The manuscript treats two electrons of opposite spin in the two-site Hubbard model, with hopping $t$ and on-site repulsion $U$, solved exactly. From the figure below, the authors conclude that at $U/t=30$ the singlet with one electron on each site can replace the ground state when the singlet–triplet splitting is calculated. The figure supports the replacement for the probability, but not for the splitting.

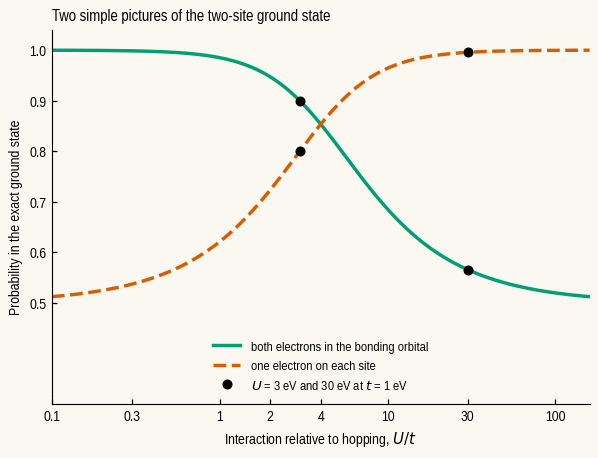

At the right-hand dot on the dashed curve, less than 0.01 of the probability is missing. What this costs in energy depends on a quantity that isn't plotted. Both simple states are combinations of the same two exact singlets, which lie $R=\sqrt{U^2+16t^2}$ apart. A state with probability $P$ in the lower one therefore has a mean energy too high by

$$\Delta E=(1-P)\,R .$$

The left-hand pair of dots shows how this works. There $t=1$ eV and $R=5$ eV. Subtract each dot's height from 1 and multiply by $R$: the solid curve's state is 0.5 eV too high, the dashed curve's state twice that.

At the right-hand dots $R$ has grown to 30.27 eV. The missing probability on the dashed curve, 0.0044 from the exact solution, then costs 0.133 eV. This is the entire splitting. The triplet has energy zero, because parallel spins can neither hop nor share a site, and the exact singlet lies only 0.133 eV below it. The proposed replacement has mean energy zero too, so it predicts no splitting at all.

The choice of description should therefore depend on its use:

- **Both electrons in the bonding orbital** is the better single state to the left of the crossing, in probability and in mean energy. To the right of it, its mean energy lies above the triplet, which reverses the spin order.
- **One electron on each site** is the better single state to the right of the crossing, and suits questions about where the electrons are. Its mean energy gives zero splitting at every $U/t$.
- **One electron on each site, with doubly occupied configurations mixed in,** is the one to use for the splitting. At large $U/t$, second-order perturbation theory suffices: $4t^2/U$ gives 0.133 eV at the right-hand dots. At the left-hand dots it gives 1.33 eV against the exact 1 eV, so there the mixing should be optimized, which in this model recovers the exact ground state.

I ask the authors to restrict the conclusion to the probability of finding one electron on each site. If they also want to recommend a simple way to calculate the splitting, it should be the third description, supported by a new panel that compares $4t^2/U$ with the exact splitting over the same range of $U/t$. That panel would show where second-order perturbation theory is accurate enough.